# Logarithmic deflection of an ion at a conductor–insulator corner

## The problem and its premises

A positive ion descends beside the vertical wall of a conducting line, towards an insulating floor whose potential differs from that of the wall. We seek the angle through which the ion has turned when it reaches the floor.

Let $x$ be the distance from the wall and $y$ the height above the floor, with nothing varying along the line. The ion moves in the open quadrant $x>0$, $y>0$. Units are SI, angles in formulas are in radians, and $e$ is the positive elementary charge. The model has four premises.

1. The wall is an equipotential and defines the zero of potential. The floor has the uniform potential $\Delta V$, positive when the floor is the more positive face. This uniformity is prescribed, since an insulator need not be an equipotential.
2. Both faces extend without end. The quadrant contains no space charge, and the potential $\phi$ is static and bounded.
3. The ion has charge $+e$ and mass $M$. It starts at $(x_0,H)$, moving straight down with kinetic energy $eV_i$.
4. The motion is nonrelativistic and free of collisions. The force is $-e\nabla\phi$, with no magnetic force and no force from the ion's own image charges.

The first two premises give

$$\nabla^2\phi=0,\qquad \phi(0,y)=0,\qquad \phi(x,0)=\Delta V. \tag{1}$$

By the extended maximum principle, a bounded harmonic function that vanishes on both faces, the corner point excepted, vanishes throughout the quadrant. Applied to the difference of two solutions, this shows that the bounded solution of (1) is unique.

The third premise fixes the initial speed $v_0$ and momentum $p_0=Mv_0$:

$$Mv_0^2=2eV_i,\qquad p_0^2=2MeV_i. \tag{2}$$

The deflection $\alpha$ is the angle between the velocity and the downward vertical, counted positive **towards the wall**. A descending ion has $p_y<0$, so $\tan\alpha=-p_x/|p_y|$. By the *impulse approximation* we mean the term of $\alpha$ that is of first order in $\Delta V/V_i$ at fixed $H/x_0$.

> **Predict.** Two singly charged ions of different mass start from the same point with the same energy. Which turns further?

They turn equally. Measure lengths in units of $H$ and time in units of $H/v_0$, and mark the scaled quantities with primes. With (2), Newton's law becomes $d^2\mathbf r'/dt'^2=-\nabla'\phi/(2V_i)$, and the initial velocity is a unit vector. The mass has dropped out of both, so the two ions follow the same path.

## Route A: symmetry and Newton's law

### A1. Find the potential

> **Predict.** The boundary conditions (1) contain no length. How can the potential depend on the distance from the corner?

It cannot depend on that distance. If $\phi(x,y)$ is a bounded solution, so is $\phi(\lambda x,\lambda y)$ for every $\lambda>0$, with the same boundary values. Uniqueness makes the two equal, so $\phi$ is constant along each half-line drawn from the corner.

Take polar coordinates with the angle measured from the wall, $x=r\sin\theta$ and $y=r\cos\theta$. The wall is $\theta=0$ and the floor is $\theta=\pi/2$. Laplace's equation reads

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .$$

The radial term vanishes, which leaves $d^2\phi/d\theta^2=0$. The potential is therefore linear in angle, and the two boundary values fix both constants:

$$\phi=\frac{2\Delta V}{\pi}\,\theta=\frac{2\Delta V}{\pi}\arctan\frac{x}{y}. \tag{3}$$

### A2. Find the field

Differentiating (3) gives the components of $\mathbf E=-\nabla\phi$:

$$E_x=-\frac{2\Delta V}{\pi}\frac{y}{x^2+y^2},\qquad E_y=\frac{2\Delta V}{\pi}\frac{x}{x^2+y^2}. \tag{4}$$

The field has magnitude $2|\Delta V|/(\pi r)$ and is perpendicular to the radius vector, so the field lines are quarter circles centred on the corner. For a positive floor they rise from the floor and end on the wall. The descending ion is then slowed by $E_y>0$ and pushed towards the wall by $E_x<0$.

> **Predict.** On the vertical line $x=x_0$ the field is strongest at the floor. Is its sideways component strongest there too?

No: at the floor $E_x=0$, because the floor is an equipotential. The derivative of $y/(x_0^2+y^2)$ with respect to $y$ is $(x_0^2-y^2)/(x_0^2+y^2)^2$, so $|E_x|$ peaks at the height $y=x_0$, with the value $|\Delta V|/(\pi x_0)$. For $y\gg x_0$ it falls off as $1/y$.

### A3. Add up the impulse

The sideways momentum obeys $dp_x/dt=eE_x$. The force is already of first order in $\Delta V$, and so are the changes that it produces in the path and the speed. Including those changes in the force integral would alter $p_x$ at second order. To first order we may thus use the undisturbed motion, $x=x_0$ and $dt=-dy/v_0$.

> **Predict.** A force proportional to $1/y$ acts on an ion that descends at constant speed. How does the impulse gathered between heights $2y$ and $y$ depend on $y$?

It is independent of $y$, because $\int_y^{2y}dy'/y'=\ln2$. Each halving of the height adds the same impulse as long as $y\gg x_0$, so we expect a logarithm of $H/x_0$. With the full field (4), the momentum acquired by the height $y$ is

$$p_x(y)=\frac{e}{v_0}\int_y^H E_x(x_0,y')\,dy'=-\frac{e\Delta V}{\pi v_0}\ln\frac{x_0^2+H^2}{x_0^2+y^2}. \tag{5}$$

Here the antiderivative $\tfrac12\ln(x_0^2+y'^2)$ has cancelled the factor 2 in the field.

### A4. Turn the impulse into an angle

Since $p_x$ is of first order, we may replace $|p_y|$ by $p_0$ and $\tan\alpha$ by $\alpha$. Then $\alpha=-p_x/(Mv_0)$, and (2) supplies the denominator:

$$\alpha(y)=\frac{\Delta V}{2\pi V_i}\ln\frac{x_0^2+H^2}{x_0^2+y^2}. \tag{6}$$

At the floor, $y=0$, the deflection is

$$\boxed{\alpha_f=\frac{\Delta V}{2\pi V_i}\ln\left(1+\frac{H^2}{x_0^2}\right)} \tag{7}$$

The logarithm is positive, so the ion turns towards the wall when the floor is positive and away from it when the floor is negative.

## Route B: action and Fourier modes

This route starts again from the premises. It obtains the direction of motion from surfaces of constant action, and it builds the potential by superposition.

### B1. Replace one ion by a bundle

Launch a narrow bundle of ions straight down from the line $y=H$, at positions around $x_0$. Give all of them the total energy $eV_i+e\phi_0$, where $\phi_0=\phi(x_0,H)$ is a constant. The member that starts at $x_0$ is then our ion.

For a static potential, and as long as the paths do not cross, Hamilton–Jacobi theory gives the momentum in the bundle as the gradient of one function, $\mathbf p=\nabla S$. This function is the reduced action. Conservation of energy and (2) require

$$|\nabla S|^2=2Me\,(V_i+\phi_0-\phi)=p_0^2\left(1-\frac{\phi-\phi_0}{V_i}\right). \tag{8}$$

A vertical launch means $\partial S/\partial x=0$ along $y=H$, so we may set $S(x,H)=0$. With no field the descending solution is $S=p_0(H-y)$, whose level surfaces are horizontal.

> **Predict.** Suppose the potential rises with distance from the wall. On which side of the bundle does the action grow more slowly during the descent, and which way does $\nabla S$ tilt?

### B2. Solve to first order

Write $S=p_0(H-y)+S_1$, so that

$$|\nabla S|^2=p_0^2-2p_0\frac{\partial S_1}{\partial y}+|\nabla S_1|^2 .$$

The last term is of second order. Dropping it and comparing with (8) gives $\partial S_1/\partial y=p_0(\phi-\phi_0)/(2V_i)$. Integration from the launch line, where $S_1=0$, yields

$$S_1=-\frac{p_0}{2V_i}\big[P(x,y)-\phi_0(H-y)\big],\qquad P(x,y)=\int_y^H\phi(x,y')\,dy'. \tag{9}$$

The action thus grows more slowly on the side with the higher potential, and its gradient tilts towards the side with the lower potential. For the potential in the question, that is the side of the wall.

The term containing $\phi_0$ does not depend on $x$. With $p_x=\partial S_1/\partial x$, the first-order angle is

$$\alpha(y)=-\frac{1}{p_0}\frac{\partial S_1}{\partial x}=\frac{1}{2V_i}\left.\frac{\partial P}{\partial x}\right|_{x=x_0}. \tag{10}$$

Evaluating the derivative at the ion's displaced position, instead of at $x_0$, would change the angle at second order. The task is now to find $P$, the potential integrated over height.

### B3. Build the potential from modes

> **Predict.** A harmonic function varies as $\sin kx$, with $k>0$, and so vanishes on the wall. How must it depend on height if it is to stay bounded?

Its height factor $Y$ obeys $Y''=k^2Y$, and boundedness selects $e^{-ky}$. In exponentials, $e$ is the base of natural logarithms. Superpose these modes:

$$\phi(x,y)=\int_0^\infty A(k)\sin kx\;e^{-ky}\,dk .$$

On the floor the sum must equal $\Delta V$ for every $x>0$. Dirichlet's integral, $\int_0^\infty(\sin kx)\,dk/k=\pi/2$ for $x>0$, shows that $A(k)=2\Delta V/(\pi k)$ achieves this:

$$\phi(x,y)=\frac{2\Delta V}{\pi}\int_0^\infty\frac{\sin kx}{k}\,e^{-ky}\,dk. \tag{11}$$

We must confirm that this sum is bounded. The integral vanishes at $x=0$, and its $x$ derivative is $\int_0^\infty\cos kx\;e^{-ky}dk=y/(x^2+y^2)$. It therefore equals $\arctan(x/y)$, which lies between $0$ and $\pi/2$. So (11) is the unique bounded solution, and the potential linear in angle has been recovered without the scaling argument.

### B4. Sum the deflections of the modes

Keep $y>0$ for now. The decaying exponentials then allow us to exchange integrations and to differentiate under the integral sign. Integrating each mode over height gives

$$P=\frac{2\Delta V}{\pi}\int_0^\infty\frac{\sin kx}{k^2}\left(e^{-ky}-e^{-kH}\right)dk .$$

Substitution in (10) gives

$$\alpha(y)=\frac{\Delta V}{\pi V_i}\,J(x_0),\qquad J(x)=\int_0^\infty\cos kx\;\frac{e^{-ky}-e^{-kH}}{k}\,dk. \tag{12}$$

> **Predict.** Take $y\ll x_0\ll H$. Over what range of $k$ does the integrand behave as $1/k$, and what does that range contribute?

The range is $1/H\ll k\ll1/x_0$. Below it the two exponentials cancel the growth of $1/k$, and above it the cosine oscillates. Integrating $dk/k$ between these limits gives $\ln(H/x_0)$.

To evaluate $J$ in full, differentiate it with respect to $x$ and use $\int_0^\infty\sin kx\;e^{-ky}dk=x/(x^2+y^2)$:

$$\frac{dJ}{dx}=-\int_0^\infty\sin kx\left(e^{-ky}-e^{-kH}\right)dk=\frac{x}{x^2+H^2}-\frac{x}{x^2+y^2}.$$

At $x=0$, $J$ is Frullani's integral, with the value $\ln(H/y)$. Integrating from there gives

$$J(x)=\frac12\ln\frac{x^2+H^2}{x^2+y^2}. \tag{13}$$

Equations (12) and (13) reproduce (6) at every height. For $x_0>0$ the limit $y\to0$ is finite, and it is

$$\alpha_f=\frac{\Delta V}{2\pi V_i}\ln\left(1+\frac{H^2}{x_0^2}\right),$$

in agreement with (7) in both sign and factor.

> **Predict.** What does halving $x_0$ do to the angle when $x_0\ll H$, and when $x_0\gg H$?

For $x_0\ll H$ the result tends to $(\Delta V/\pi V_i)\ln(H/x_0)$, so halving $x_0$ *adds* the fixed angle $(\Delta V/\pi V_i)\ln2$. For $x_0\gg H$ it tends to $\Delta V H^2/(2\pi V_i x_0^2)$, so halving $x_0$ *multiplies* the angle by four.

## What each route assumes

### Premises that both routes use

Both routes use the four premises and the expansion in $\Delta V/V_i$. Neither calculates $\Delta V$ from the currents that charge the floor. Because the potential is prescribed on the whole boundary of the quadrant, the permittivity of the insulator does not enter.

Both need a finite starting height at which the motion is vertical, since (7) grows without limit as $H\to\infty$. Both also need the boundedness of the potential.

> **Predict.** Can you find a harmonic function that vanishes on both faces but is not bounded? Would it deflect the ion?

One such function is $bxy$, with $b$ a constant. Adding it to $\phi$ leaves (1) satisfied, and by (10) it adds $bH^2/(4V_i)$ to the angle at the floor. The potentials of the two faces thus do not fix the deflection until a condition far from the corner is supplied. Premise 2 is that condition.

### What Route A assumes

**No length in the boundary conditions.** Step A1 needs two unbounded faces, each at a uniform potential. A finite wall height, a second wall or a floor potential that varies over some distance would each bring in a length and remove the scaling argument.

**A nearly constant speed.** Step A3 uses $v_0$ along the whole path. By conservation of energy and (3), an ion that reaches the floor has lost the fraction

$$\kappa=\frac{\Delta V-\phi(x_0,H)}{V_i}=\frac{2\Delta V}{\pi V_i}\arctan\frac{H}{x_0} \tag{14}$$

of its kinetic energy. Since the arctangent is below $\pi/2$, the condition $|\Delta V|\ll V_i$ ensures $|\kappa|\ll1$.

**A nearly straight path.** Step A3 also takes the field on the line $x=x_0$. The field (4) varies on the scale of the distance from the corner, which falls to $x_0$ at the floor. The sideways displacement must be small on that scale.

> **Predict.** Does $|\Delta V|\ll V_i$ ensure this as well?

It does not. The first-order displacement towards the wall is $\delta=\int_0^H\alpha(y)\,dy$. Integrate by parts with (6), noting that $y\,\alpha(y)$ vanishes at both ends:

$$\delta=\frac{\Delta V}{\pi V_i}\int_0^H\frac{y^2\,dy}{x_0^2+y^2}=\frac{\Delta V}{\pi V_i}\left(H-x_0\arctan\frac{H}{x_0}\right). \tag{15}$$

As $x_0\to0$, the displacement tends to $H\Delta V/(\pi V_i)$, so $|\delta|/x_0$ grows without limit for any nonzero $\Delta V$.

Angular momentum provides a check on (15). By (4), the torque about the corner is the constant $e(xE_y-yE_x)=2e\Delta V/\pi$. Over the flight time $H/v_0$ it changes $xp_y-yp_x$ by $p_0H\Delta V/(\pi V_i)$. To first order this angular momentum goes from $-x_0p_0$ to $-(x_0-\delta)\,p_0(1-\kappa/2)$, a change of $p_0(\delta+x_0\kappa/2)$. Equating the two changes and inserting (14) returns (15).

Together with the small angle used in step A4, the conditions of Route A are

$$|\kappa|\ll1,\qquad |\alpha_f|\ll1,\qquad |\delta|\ll x_0. \tag{16}$$

### What Route B assumes

**A single-valued action.** The paths in the bundle must not cross. From (12) and (13),

$$\frac{\partial\alpha}{\partial x_0}=\frac{\Delta V\,x_0}{\pi V_i}\left(\frac1{x_0^2+H^2}-\frac1{x_0^2+y^2}\right).$$

For a positive floor this is negative at every height below $H$. Ions nearer the wall turn towards it more strongly, so neighbouring first-order paths spread apart and do not cross.

**A small gradient of $S_1$.** Step B2 drops $|\nabla S_1|^2$. At the point $(x_0,0)$, equations (9), (10) and (14) give this term the value $p_0^2(\alpha_f^2+\kappa^2/4)$. Dropping it also leaves an equation that is integrated along vertical lines instead of along the bent paths. Route B therefore rests on the same conditions (16). The agreement of the two routes checks the first-order coefficient, and it gives no information about the second-order term that both omit.

**Superposition on flat faces.** Step B3 needs a linear field equation, a plane wall at zero potential and a floor potential that can be written as a sine integral. It does not need scale invariance.

> **Predict.** Let the floor potential rise smoothly from the wall, as $(2\Delta V/\pi)\arctan(x/a)$ with $a>0$. Does the first-order angle still diverge as $x_0\to0$?

By the integral evaluated in step B3, this floor potential has $A(k)=2\Delta V e^{-ka}/(\pi k)$. The extra exponential replaces $y$ by $y+a$ and $H$ by $H+a$ in (12), so

$$\alpha_f=\frac{\Delta V}{2\pi V_i}\ln\frac{x_0^2+(H+a)^2}{x_0^2+a^2}.$$

As $x_0\to0$ this tends to the finite value $(\Delta V/\pi V_i)\ln(1+H/a)$. The divergence of (7) at the wall thus comes from the abrupt step of potential at the corner.

## A chlorine ion at the foot of a line

Let the wall stand for the side of a polysilicon line and the floor for the SiO₂ beneath it, with the floor positive by 10 V. A Cl⁺ ion of mass 35 amu starts with an energy of 50 eV from an assumed height $H$ of 200 nm. The results below belong to this model.

The initial speed is 16.6 km/s and the undisturbed flight takes 12.0 ps. The ratio $\Delta V/V_i$ is 0.20, so the prefactor in (7) is 0.0318 rad, or 1.82°.

> **Predict.** Take $x_0$ = 50 nm, for which the logarithm in (7) is 2.83. Estimate the angle, and decide whether the first-order path reaches the floor.

The angle is 0.0902 rad, or 5.17°, towards the wall. Equation (15) gives a displacement of 8.51 nm. This is less than $x_0$, so the first-order path does reach the floor. The table applies (7), (15) and (14) to four starting distances.

| $x_0$ (nm) | $\alpha_f$ (degrees) | $\delta$ (nm) | $\delta/x_0$ | $\kappa$ |
|---|---|---|---|---|
| 20 | 8.42 | 10.9 | 0.54 | 0.19 |
| 50 | 5.17 | 8.51 | 0.17 | 0.17 |
| 100 | 2.94 | 5.68 | 0.057 | 0.14 |
| 200 | 1.26 | 2.73 | 0.014 | 0.10 |

In every row the ion loses less than a fifth of its kinetic energy. In the last two rows the displacement is less than a tenth of $x_0$. In the first row it exceeds half of $x_0$, so that row does not meet the third condition in (16).

With $u=H/x_0$, equation (15) reads $\delta/x_0=(\Delta V/\pi V_i)(u-\arctan u)$. This increases steadily with $u$ and reaches 1 at $x_0$ = 11.6 nm. For a smaller starting distance the first-order path meets the wall above the floor, so the divergence of (7) lies outside the range set by (16).

Where does the angle become logarithmic in $x_0$, and how far towards the wall can that growth be followed? The plot shows (7) for $\Delta V/V_i$ = 0.20 and $H$ = 200 nm, together with its limit $(\Delta V/\pi V_i)\ln(H/x_0)$, which on the logarithmic axis is a straight line rising by 2.53° with each halving of $x_0$. The two curves merge as $x_0$ falls well below $H$, but to the left of the marked distance, 11.6 nm, the first-order path meets the wall and they no longer describe an ion that reaches the floor.

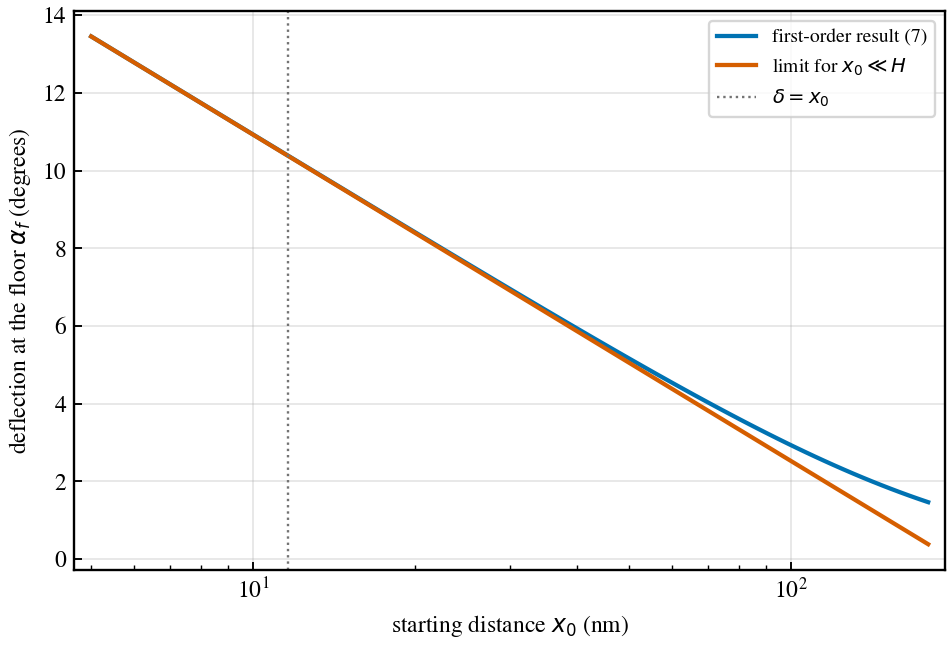

> **Predict.** Double the ion energy while holding $\Delta V$ and the starting point fixed. What happens to the angle and to the three conditions?

The quantities $\alpha_f$, $\delta$ and $\kappa$ are each proportional to $\Delta V/V_i$, so all three are halved. The ion that starts 50 nm from the wall then arrives at a first-order angle of 2.58°, displaced towards the wall by 4.26 nm.